# Effective diffusivity of a damascene line with parallel paths

I want the electromigration drift velocity of a metal line in which atoms move at the same time through the grains, along grain boundaries and along the four interfaces. The line has width $w$, height $h$ and columnar grains of size $d$. The result I derive is

$$
Z_{\rm eff}D_{\rm eff}=Z_LD_L+a\,Z_{gb}D_{gb}\frac{\delta_{gb}}{d}+Z_{top}D_{top}\frac{\delta_{top}}{h}+Z_{side}D_{side}\frac{2\delta_{side}}{w}+Z_{bot}D_{bot}\frac{\delta_{bot}}{h},
$$

where $a$ is a number fixed by the grain geometry. It equals 1 for the honeycomb network worked out below and 0 for a bamboo line.

## Premises and conventions

1. The axis $x$ runs along the line in the direction of electron flow, $y$ across the width and $z$ up the height. The cross section is a rectangle $w\times h$.
2. The electric field has the same magnitude $\rho j$ everywhere in the metal and lies along the line. Here $\rho$ is the resistivity and $j$ the magnitude of the current density.
3. The force on an atom in a given path is $F=Ze\rho j$, with $e>0$. I count $Z$ as positive when the force points along the electron flow, so the effective charge number in the convention $F=Z^*eE$ is $Z^*=-Z$.
4. The temperature $T$ is uniform, and there are no gradients of stress or composition. The force of premise 3 is then the only driving force.
5. The number of atoms per volume is $1/\Omega$ in every path, with $\Omega$ the atomic volume.
6. Each interface and each boundary has the same properties along its whole length. Corners and junction lines add no transport of their own.
7. Grain boundaries are vertical planes that run through the full height $h$.

## Step 1: drift in a single path

I take atomic jumps of length $\lambda$ forward and backward along $x$, each with rate $\Gamma$ when no force acts. The mean square displacement after time $t$ is $2\Gamma\lambda^2t$. Setting it equal to $2Dt$ gives $D=\Gamma\lambda^2$.

A force $F$ lowers the forward barrier by $F\lambda/2$ and raises the backward barrier by the same amount. The mean velocity is therefore

$$
v=\Gamma\lambda\left(e^{F\lambda/2k_BT}-e^{-F\lambda/2k_BT}\right)=2\Gamma\lambda\sinh\frac{F\lambda}{2k_BT}.
$$

For $F\lambda\ll 2k_BT$ I replace the hyperbolic sine by its argument:

$$
v=\frac{\Gamma\lambda^2F}{k_BT}=\frac{DF}{k_BT}.
$$

This is the Nernst–Einstein relation. I use it for every path, with the $D$ and $Z$ of that path. Multiplying by the atomic density and inserting the force gives the flux

$$
J=\frac{1}{\Omega}\,\frac{e\rho j}{k_BT}\,ZD .
$$

The prefactor $e\rho j/(\Omega k_BT)$ is common to all paths. What distinguishes one path from another is the product $ZD$, so the task reduces to averaging this product over the cross section.

## Step 2: what an interface adds

Near an interface the local values $D(n)$ and $Z(n)$ depend on the distance $n$ from it, and deep in the grain they reach $D_L$ and $Z_L$. I describe the interface by what it adds to the lattice:

$$
D_i\delta_i=\int\left[D(n)-D_L\right]dn,\qquad
Z_iD_i\delta_i=\int\left[Z(n)D(n)-Z_LD_L\right]dn .
$$

The length $\delta_i$ is a nominal thickness. It can be chosen freely, because the products on the left are what the integrals fix. With this definition the lattice term extends over the full area $wh$, and no area has to be subtracted from it.

To see what this means for a homogeneous layer, let the layer have the full values $Z'$ and $D'$ and the thickness $\delta$, and let it lie under the top surface. The average of $ZD$ over the height is

$$
\frac{(h-\delta)Z_LD_L+\delta Z'D'}{h}=Z_LD_L+\left(Z'D'-Z_LD_L\right)\frac{\delta}{h}.
$$

So $Z_iD_i=Z'D'-Z_LD_L$ in this case. Putting the full product $Z'D'$ in the place of $Z_iD_i$ would count the lattice twice inside the layer and add $Z_LD_L\,\delta/h$ to the average.

## Step 3: the four interfaces

The field is parallel to all four interfaces, so each of them carries its added flux straight along $x$. An interface whose trace in the cross section has length $\ell_i$ adds $Z_iD_i\delta_i\ell_i$ to the integral of $ZD$ over the area. Dividing by $wh$ gives its contribution to the average:

- top: $\ell=w$, hence $Z_{top}D_{top}\,\delta_{top}w/(wh)=Z_{top}D_{top}\,\delta_{top}/h$;
- bottom: $\ell=w$, hence $Z_{bot}D_{bot}\,\delta_{bot}/h$;
- two side walls: $\ell=2h$, hence $Z_{side}D_{side}\,2\delta_{side}/w$.

The top and bottom terms do not contain $w$, because the width of the interface and the width of the line cancel. For the same reason the side term does not contain $h$.

In a corner two layers overlap. By premise 6 the corner has no transport of its own, so the two additions are summed there and the terms above stay as they are.

## Step 4: the grain boundaries

A boundary that makes the angle $\theta$ with $x$ in plan view feels the force component $F\cos\theta$ along itself. Its added flux runs along the boundary and is proportional to $\cos\theta$. The number of atoms that it carries per unit time, beyond those of the lattice, is

$$
\dot N_{gb}=\frac{e\rho j}{\Omega k_BT}\,Z_{gb}D_{gb}\,\delta_{gb}\,h\cos\theta .
$$

The same number follows from a cut at constant $x$. The cut meets the boundary over the width $\delta_{gb}/\cos\theta$, and the $x$ component of the added flux is proportional to $\cos^2\theta$. The product is again $\delta_{gb}\cos\theta$.

**A honeycomb that fits the line.** I take regular hexagons with edge length $r$ in plan view. One third of the edges is perpendicular to the line, and the others make angles $\pm\pi/6$ with it. The grain size $d$ is the distance between opposite perpendicular edges of one hexagon, $d=\sqrt3\,r$. The side walls cut perpendicular edges at their midpoints.

The inclined edges then form $n$ zigzag chains that run along the line, with a spacing of $3r/2$. The width is $w=3nr/2$.

I have to check that the atoms are conserved. At each junction one inclined edge brings atoms in at a rate proportional to $\cos(\pi/6)$, and the next inclined edge takes them away at the same rate. The perpendicular edge carries nothing, because $\cos(\pi/2)=0$. For the same reason no atoms arrive at the side walls through the edges that end there. The flow is free of sources and sinks, so no stress has to build up to redirect it, in agreement with premise 4.

Away from the junctions, a cut at constant $x$ meets each chain once. The $n$ chains together add to the average of $ZD$

$$
\frac{n\,Z_{gb}D_{gb}\,\delta_{gb}\,h\cos(\pi/6)}{wh}
=Z_{gb}D_{gb}\,\delta_{gb}\,\frac{\sqrt3/2}{3r/2}
=Z_{gb}D_{gb}\,\frac{\delta_{gb}}{\sqrt3\,r}
=Z_{gb}D_{gb}\,\frac{\delta_{gb}}{d}.
$$

This is the boundary term with $a=1$, for every $n\ge1$.

**Other networks.** When the flow has no sources or sinks, every cross section passes the same number of atoms per unit time. The average over one cross section then equals the average over the volume. A boundary of plan-view length $\ell_k$ contributes $\ell_k\delta_{gb}\cos^2\theta_k$ to the latter, with one cosine from the force and one from the projection of the flux on $x$. With $L_A$ the boundary length per plan-view area and $\langle\cos^2\theta\rangle$ the length-weighted mean, I get

$$
a=d\,L_A\,\langle\cos^2\theta\rangle .
$$

Three cases show how $a$ depends on the geometry.

- *Honeycomb in any orientation, away from the side walls.* Each hexagon has the area $3\sqrt3\,r^2/2$ and owns the edge length $3r$, because each of its six edges is shared by two grains. This gives $L_A=2/d$. The three edge directions differ by $\pi/3$, so $\langle\cos^2\theta\rangle=1/2$, and $a=1$ again. At a junction the three outward directions differ by $2\pi/3$. Their cosines add up to zero, which conserves the atoms.
- *Long grains side by side.* If $m$ grains of width $d=w/m$ run along the line, there are $m-1$ boundaries with $\theta=0$. Then $L_A=(m-1)/w$ and $a=1-d/w$.
- *Bamboo line.* If every boundary is perpendicular to the line, $\cos\theta=0$ and $a=0$. The boundaries drop out, whatever their diffusivity.

## Step 5: the sum and the drift velocity

The paths work in parallel under the same field. In each of them the flow does not change along $x$, so no exchange of atoms between paths is needed, and the contributions add. The sum of the lattice term, the three interface terms of Step 3 and the boundary term of Step 4 is the expression at the top of these notes.

The total number of atoms that pass a cross section per unit time is

$$
\dot N=\frac{wh}{\Omega}\,\frac{e\rho j}{k_BT}\,Z_{\rm eff}D_{\rm eff}.
$$

I define the drift velocity as the speed at which a flat edge that fills the cross section recedes when no atoms are fed to it. In the time $dt$ the volume $\Omega\dot N\,dt$ leaves, and it equals $wh\,v_d\,dt$. Hence

$$
v_d=\frac{e\rho j}{k_BT}\,Z_{\rm eff}D_{\rm eff}.
$$

The velocity contains the product $Z_{\rm eff}D_{\rm eff}$ alone. To split it, I define $D_{\rm eff}$ by the same sum without the charge numbers,

$$
D_{\rm eff}=D_L+\sum_i g_iD_i,\qquad
g_{gb}=\frac{a\delta_{gb}}{d},\quad g_{top}=\frac{\delta_{top}}{h},\quad g_{side}=\frac{2\delta_{side}}{w},\quad g_{bot}=\frac{\delta_{bot}}{h}.
$$

Then $Z_{\rm eff}$ is the mean of the charge numbers weighted with $D_L$ and $g_iD_i$. If all $D_i$ are positive, $Z_{\rm eff}$ lies between the smallest and the largest $Z$ of the paths.

## Step 6: how the velocity scales with the cross section

I write $S_i=g_iZ_iD_i/(Z_{\rm eff}D_{\rm eff})$ for the share of path $i$ in the drift, and take all products $Z_iD_i$ and $Z_LD_L$ as non-negative. I hold $j$, $T$, $\rho$, $a$, $d$ and the properties of the paths fixed. The top and bottom terms are proportional to $1/h$ and the side term to $1/w$, so differentiation gives

$$
-\frac{\partial\ln v_d}{\partial\ln h}=S_{top}+S_{bot},\qquad
-\frac{\partial\ln v_d}{\partial\ln w}=S_{side}.
$$

The local scaling exponents are thus themselves shares of the drift. Since the shares of all paths add up to 1, the exponent for $h$ lies between $S_{top}$ and 1, and the exponent for $w$ lies between 0 and $1-S_{top}$. When the top interface dominates, $S_{top}\to1$ and

$$
v_d\to\frac{e\rho j}{k_BT}\,Z_{top}D_{top}\,\frac{\delta_{top}}{h}.
$$

The velocity then scales as $1/h$ and does not depend on $w$.

This holds at fixed current density. If instead the total current $I=jwh$ is fixed, I insert $j=I/(wh)$, and the same limit becomes proportional to $1/(wh^2)$. The width enters there through the current density, not through the diffusion path.

Halving a dimension gives a finite version of the same statement. Halving $h$ doubles the top and bottom terms and multiplies $v_d$ by $1+S_{top}+S_{bot}$. Halving $w$ multiplies it by $1+S_{side}$.

## Numerical illustration

I take a model of an Al damascene line with native oxide on top and TiN below and on the side walls, at 200 °C, which is 473.15 K. The line is 600 nm wide and 300 nm high and carries 10¹⁰ A/m². All transport parameters are assumed, so the results belong to the model:

- resistivity 4.5 × 10⁻⁸ Ω m, and a nominal thickness of 0.5 nm for every interface and boundary;
- lattice: $D_L$ = 10⁻²⁰ m²/s, $Z_L$ = 10;
- grain boundaries: $D_{gb}$ = 10⁻¹⁴ m²/s, $Z_{gb}$ = 5;
- oxide interface on top: $D_{top}$ = 2 × 10⁻¹⁵ m²/s, $Z_{top}$ = 4;
- TiN interfaces: $D_{side}=D_{bot}$ = 10⁻¹⁶ m²/s, $Z_{side}=Z_{bot}$ = 4.

I compare two grain structures in this line. The first is the honeycomb with $n$ = 3 chains, for which $d=2w/(\sqrt3\,n)$ = 231 nm and $a=1$. The second is a bamboo structure with $a=0$.

| Path | Term in $Z_{\rm eff}D_{\rm eff}$ (m²/s) | Share, honeycomb | Share, bamboo |
|---|---|---|---|
| Lattice | 1.00 × 10⁻¹⁹ | 8.13 × 10⁻⁴ | 0.00677 |
| Grain boundaries | 1.08 × 10⁻¹⁶ (honeycomb) | 0.880 | 0 |
| Top, oxide | 1.33 × 10⁻¹⁷ | 0.108 | 0.903 |
| Side walls, TiN | 6.67 × 10⁻¹⁹ | 0.00542 | 0.0451 |
| Bottom, TiN | 6.67 × 10⁻¹⁹ | 0.00542 | 0.0451 |

The sums are $Z_{\rm eff}D_{\rm eff}$ = 1.23 × 10⁻¹⁶ m²/s for the honeycomb and 1.48 × 10⁻¹⁷ m²/s for the bamboo line. The drift velocities follow as 4.89 nm per hour and 0.587 nm per hour.

The linear form of Step 1 requires a small $F\lambda/2k_BT$. With an assumed jump length of 0.3 nm and the largest of the assumed charge numbers, this ratio is 1.66 × 10⁻⁵.

In the honeycomb the boundaries carry more than all other paths together, and the exponent for $h$ is 0.114. In the bamboo line the top interface carries more than all other paths together. The exponent for $h$ is then 0.948 and the exponent for $w$ is 0.0451. Halving the height of the bamboo line at fixed current density multiplies the drift velocity by 1.95, while halving its width multiplies it by 1.05.

The honeycomb curve levels off as the line gets higher, while both bamboo curves keep falling. Plotted is the drift velocity against $h$ at 200 °C and 10¹⁰ A/m², for the honeycomb with $w$ = 600 nm and $d$ = 231 nm and for bamboo lines with $w$ = 600 nm and 150 nm. The two bamboo curves nearly coincide at small $h$, where the top interface dominates, and separate at large $h$, where the side walls gain in share.

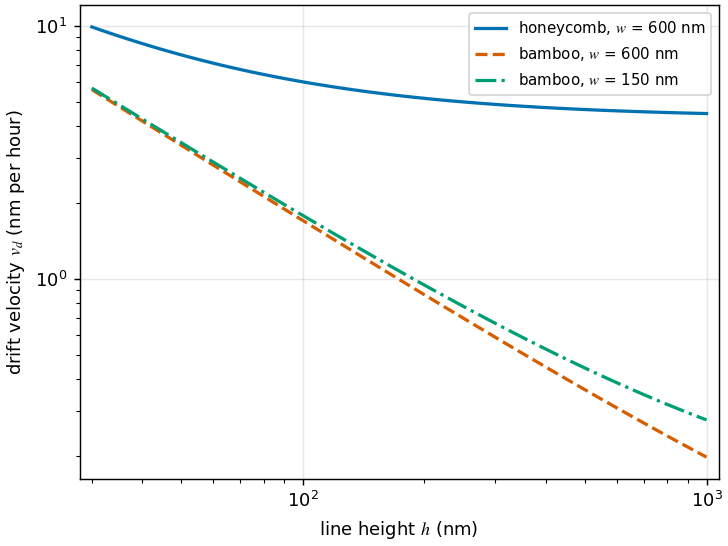

